Dear colleague,

A surface spin wave in a tangentially magnetized film supports dark envelope solitons and no bright ones in the model below. The reason is the sign of one product, $DN$, where $D$ measures dispersion and $N$ the nonlinear frequency shift. The seven problems build this result and end with the width and timing of the dip at your receiving antenna.

Conventions: a wave is the real part of $u(x,t)\,e^{i(kx-\omega t)}$, with $u$ a dimensionless, slowly varying envelope. Primes on $\omega$ mean derivatives with respect to $k$. The model has one space dimension, no damping and no coupling to other spin-wave modes.

## Problem 1. From a dispersion law to an envelope equation

A plane wave of constant amplitude has the frequency $\omega(k)+N|u|^2$. Find the equation for an envelope whose spectrum is narrow around the carrier $k$, to second order in the width of that spectrum.

**Solution.** Let one component of the envelope be $u\propto e^{i(\kappa x-\delta t)}$. Its total wave number is $k+\kappa$ and its total frequency is $\omega(k)+\delta$. Expansion to second order in $\kappa$, with $N$ kept at its carrier value, gives

$$\delta = v_g\kappa+\tfrac12 D\kappa^2+N|u|^2,\qquad v_g=\omega'(k),\quad D=\omega''(k).$$

On this component $i\partial_t$ acts as $\delta$ and $-i\partial_x$ acts as $\kappa$. Replacing the numbers by the operators gives

$$i\left(u_t+v_g u_x\right)+\tfrac12 D\,u_{xx}-N|u|^2u=0. \tag{1}$$

For a superposition of components, (1) contains the further premise that the frequency shift follows the local, instantaneous value of $|u|^2$.

In the coordinate $\xi=x-v_gt$ the velocity term drops out:

$$i u_t+\tfrac12 D\,u_{\xi\xi}-N|u|^2u=0. \tag{2}$$

## Problem 2. Is a continuous wave stable?

Equation (2) has the uniform solution $u=u_0e^{-iNu_0^2t}$ with $u_0>0$. Perturb it weakly with wave number $q$ and find the growth rate.

**Solution.** Write $u=(u_0+p+iw)\,e^{-iNu_0^2t}$ with small real $p$ and $w$. To first order $|u|^2-u_0^2=2u_0p$. The imaginary and real parts of (2) become

$$p_t=-\tfrac12 D\,w_{\xi\xi},\qquad w_t=\tfrac12 D\,p_{\xi\xi}-2Nu_0^2\,p .$$

For a perturbation of wave number $q$, each second derivative gives a factor $-q^2$. With the time dependence $e^{Gt}$,

$$G^2=-\frac{Dq^2}{2}\left(\frac{Dq^2}{2}+2Nu_0^2\right)=-DNu_0^2q^2-\tfrac14D^2q^4. \tag{3}$$

If $DN>0$, both terms are negative for every $q\neq0$. Then $G$ is imaginary and the perturbation oscillates without growing.

If $DN<0$, $G^2$ is positive for $0<q^2<4|N|u_0^2/|D|$. Setting the derivative of $G^2$ with respect to $q^2$ to zero gives the fastest growth:

$$q_{\max}^2=\frac{2|N|u_0^2}{|D|},\qquad G_{\max}=|N|u_0^2. \tag{4}$$

The condition $DN<0$ for this modulational instability is the Lighthill criterion.

For $DN>0$, put $G=-i\Omega$. Long perturbations then travel with the speed

$$c_s=\lim_{q\to0}\frac{|\Omega|}{|q|}=u_0\sqrt{DN} \tag{5}$$

relative to the frame that moves with $v_g$. This speed returns in Problem 4.

## Problem 3. When does a bright soliton exist?

Look for an envelope of permanent shape that vanishes, with its derivative, at both ends. Show that it requires $DN<0$, and find it.

**Solution.** Start with envelopes at rest in the moving frame, $u=f(\xi)e^{-i\Omega t}$. Equation (2) becomes

$$\Omega f+\tfrac12Df''-N|f|^2f=0 .$$

Multiply by $f^*$ and take the imaginary part. This makes $\mathrm{Im}(f^*f')$ constant, and the constant is zero because $f$ vanishes at the ends. The phase of $f$ is therefore constant, and $f$ can be chosen real. Multiplication by $2f'$ and integration give

$$\Omega f^2+\tfrac12D f'^2-\tfrac12Nf^4=0,$$

where the constant is again zero. At the largest value $u_0$ of $|f|$ the derivative vanishes, so $\Omega=\tfrac12Nu_0^2$. Hence

$$f'^2=-\frac{N}{D}\,f^2\left(u_0^2-f^2\right). \tag{6}$$

The left side is nonnegative, and $u_0^2-f^2$ is nonnegative too. A nonconstant profile therefore requires $N/D<0$, which is the same as $DN<0$. Equation (6) then integrates to a hyperbolic secant:

$$u=u_0\,\mathrm{sech}\!\left(\frac{x-v_gt}{L}\right)e^{-iNu_0^2t/2},\qquad L=\frac{1}{u_0}\sqrt{\left|\frac DN\right|}. \tag{7}$$

An envelope that moves with an extra velocity $V$ does not escape the condition. Put $y=\xi-Vt$ and $u=g(y)\,e^{iVy/D}e^{-i\Omega t}$. The first derivatives of $g$ cancel, and $g$ obeys the equation for $f$ with $\Omega$ replaced by $\Omega+V^2/(2D)$. The same argument then demands $DN<0$.

## Problem 4. What replaces it when $DN>0$?

For $DN>0$ the uniform wave is stable, so look for a dip in it. Use the trial form

$$u=u_0\left[\cos\varphi\,\tanh\!\left(\frac{\cos\varphi\,(\xi-Vt)}{L}\right)+i\sin\varphi\right]e^{-iNu_0^2t},\quad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}, \tag{8}$$

and determine $L>0$ and $V$.

**Solution.** Let $T$ be the hyperbolic tangent in (8) and $S^2=1-T^2$. The intensity is $|u|^2=u_0^2(1-\cos^2\varphi\,S^2)$. Insert (8) into (2) and divide by the common factor $u_0S^2\cos^2\varphi\,e^{-iNu_0^2t}$:

$$-\frac{iV}{L}-\frac{D\cos\varphi}{L^2}\,T+Nu_0^2\left(\cos\varphi\,T+i\sin\varphi\right)=0 .$$

The real and imaginary parts give

$$L=\frac1{u_0}\sqrt{\frac DN},\qquad V=Nu_0^2L\sin\varphi. \tag{9}$$

The first relation has a real solution because $DN>0$. The second gives $|V|=c_s|\sin\varphi|$, with $c_s$ from (5), so the dip moves more slowly than $c_s$ relative to the frame of the group velocity.

The angle $\varphi$ fixes three observables:

- The lowest intensity is $u_0^2\sin^2\varphi$.
- The phases on the two sides of the dip differ by $\pi-2|\varphi|$.
- The speed in the laboratory is $v_g+V$.

For $\varphi=0$ the soliton is black. The intensity reaches zero, the phase jumps by $\pi$, and the dip travels with $v_g$. Its intensity $u_0^2\tanh^2(\xi/L)$ equals half the background at $\tanh(|\xi|/L)=1/\sqrt2$, so the full width at half depth is

$$\Delta x=2L\ln\left(1+\sqrt2\right). \tag{10}$$

## Problem 5. The sign of $D$ for surface waves

Take a film of thickness $d$ in the $xz$ plane, with the static field $H$ and the magnetization $M$ along $z$ and the wave along $x$. Exchange and anisotropy are left out, the surfaces are free, and the dipolar field is magnetostatic. Find $v_g$ and $D$ for $k>0$.

**Solution.** Define $\omega_H=\gamma\mu_0H$ and $\omega_M=\gamma\mu_0M$, with $\gamma>0$. Under these premises the Damon–Eshbach dispersion law holds:

$$\omega^2=\left(\omega_H+\frac{\omega_M}{2}\right)^2-\frac{\omega_M^2}{4}e^{-2kd}. \tag{11}$$

One derivative gives $2\omega\omega'=\tfrac12\omega_M^2d\,e^{-2kd}$. A second derivative, after division by 2, gives $\omega'^2+\omega\omega''=-\tfrac12\omega_M^2d^2e^{-2kd}$. Therefore

$$v_g=\frac{\omega_M^2d}{4\omega}e^{-2kd},\qquad D=-\frac1\omega\left(\frac{\omega_M^2d^2}{2}e^{-2kd}+v_g^2\right). \tag{12}$$

Both terms in the bracket are positive, so $D<0$ for every $k>0$.

## Problem 6. The sign of $N$ for surface waves

Find the nonlinear frequency shift in the long-wave limit $kd\to0$.

**Solution.** In this limit the dipolar field at each point of the film is $-Mm_y$ along the film normal $y$, where $\mathbf m$ is the unit vector of the magnetization. Each column of the film then precesses on its own. With $P=1-m_z$ and $\phi$ the azimuth of $\mathbf m$ measured from $x$ towards $y$, the Landau–Lifshitz equation without damping conserves

$$\varepsilon=\omega_HP+\tfrac12\omega_Mm_y^2=AP-\tfrac12\omega_M s P^2,\qquad s=\sin^2\phi,\quad A=\omega_H+\omega_Ms,$$

where $m_y^2=P(2-P)s$ was used. The same equation gives the precession rate $\dot\phi=A-\omega_MsP$. Squaring it and using the conserved quantity removes $P$:

$$\dot\phi=\sqrt{A^2-2\omega_Ms\,\varepsilon}.$$

The period is the integral of $1/\dot\phi$ over one turn. Let angle brackets denote the average over $\phi$. To first order in $\varepsilon$,

$$\frac1{\omega}=\left\langle\frac1A\right\rangle+\omega_M\varepsilon\left\langle\frac{s}{A^3}\right\rangle .$$

The first average is $1/\omega_0$ with $\omega_0=\sqrt{\omega_H(\omega_H+\omega_M)}$, which agrees with (11) at $k=0$. The second follows by differentiating the first with respect to $\omega_H$ and $\omega_M$:

$$\left\langle\frac{s}{A^3}\right\rangle=\frac12\frac{\partial^2}{\partial\omega_H\,\partial\omega_M}\frac1{\omega_0}=\frac{\omega_H(4\omega_H+\omega_M)}{8\omega_0^5}.$$

Now fix the scale of the envelope by $|u|^2=\langle P\rangle$, the action of the precession. To lowest order $P=\varepsilon/A$, so $|u|^2=\varepsilon/\omega_0$. The frequency becomes $\omega=\omega_0+N|u|^2$ with

$$N=-\frac{\omega_M\,(4\omega_H+\omega_M)}{8\,(\omega_H+\omega_M)}. \tag{13}$$

This is negative for all positive $\omega_H$ and $\omega_M$. Precession with a larger amplitude is slower.

The amplitude $u_0$ translates into a tilt angle. The in-plane component $m_x$ is largest at $\phi=0$, where $P=\varepsilon/\omega_H$. With $m_x^2\approx2P$, its peak is $u_0\sqrt{2\omega_0/\omega_H}$.

## Problem 7. Your dark soliton

Use a model film with an assumed $\mu_0M=$ 0.18 T, an assumed $g$ factor of 2 in $\gamma=g\mu_B/\hbar$, and an assumed thickness of 5000 nm. The field is $\mu_0H=$ 0.1 T, the carrier wave number 200 cm⁻¹, and the background amplitude $u_0=$ 0.01. The antennas are 5 mm apart.

(a) Which soliton does the film support, and how wide is its black form in space and time?

(b) Suppose that a dip has a floor at a fraction 0.25 of the background intensity. What phase jump accompanies it, and how far does its arrival differ from that of a black dip?

**Solution.** I take $D$ from (12) at the carrier and $N$ from its long-wave limit (13). The second choice is a premise of the model; here $kd=$ 0.100.

(a) Both $D$ and $N$ are negative, so $DN>0$. By Problem 2 the background is modulationally stable. By Problem 3 no bright soliton exists, and by Problem 4 dark solitons do. The values for the model film are:

| Quantity | Value |
|---|---|
| carrier frequency $\omega$ | 3.02 × 10¹⁰ rad/s |
| group velocity $v_g$ | 3.40 × 10⁴ m/s |
| dispersion $D$ | −0.378 m²/s |
| nonlinear shift $N$ | −8.20 × 10⁹ rad/s |
| soliton length $L$ | 0.679 mm |
| full width at half depth $\Delta x$ | 1.20 mm |
| duration at the antenna $\Delta x/v_g$ | 35.2 ns |
| peak in-plane tilt of the background | 0.0183 rad |

The product $kL$ is 13.6. The envelope thus varies over a length more than ten times $1/k$, in line with the narrow spectrum assumed in Problem 1.

At fixed field and carrier, $L$ is proportional to $1/u_0$. If you halve the background amplitude, the black dip becomes twice as wide. Quartering the background power has the same effect, because the power is proportional to $u_0^2$.

The plot below shows the intensity profile of the black dip and of the dip in part (b), whose floor lies at 0.25 of the background, both for $\mu_0H=$ 0.1 T, a carrier wave number of 200 cm⁻¹ and $u_0=$ 0.01. The black dip falls to zero and is 1.20 mm wide at half depth. The other dip is shallower and, at half its own depth, wider.

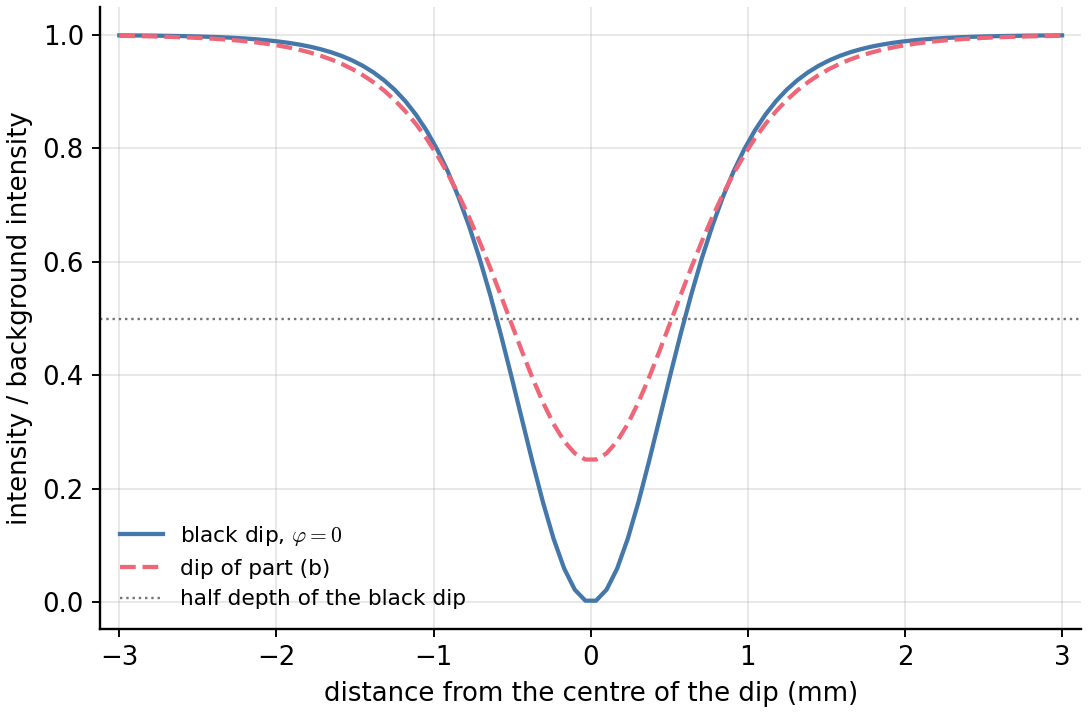

(b) The floor gives $|\sin\varphi|=\sqrt{0.25}=$ 0.500. The phase jump is $\pi-2|\varphi|$, or 120 degrees. The speed relative to the black dip is $|V|=c_s|\sin\varphi|=$ 278 m/s, where $c_s=$ 557 m/s.

The sign of $\varphi$ decides whether the dip is early or late. Since $N<0$, equation (9) makes a dip with $\varphi>0$ slower than $v_g$. It arrives later than a black dip launched at the same moment by

$$\frac{X}{v_g-|V|}-\frac{X}{v_g}= 1.22\ \text{ns},$$

where $X$ is the antenna distance. A dip with $\varphi<0$ is faster and arrives earlier by 1.20 ns.

You can tell the two apart by phase. For $\varphi>0$ the phase of (8) falls from $\pi-\varphi$ to $\varphi$ as $x$ increases. The front of the dip, at larger $x$, reaches the antenna first. After removal of the carrier and of the uniform factor $e^{-iNu_0^2t}$, the envelope phase in the convention $e^{-i\omega t}$ therefore rises during the passage of a slow dip and falls during that of a fast one.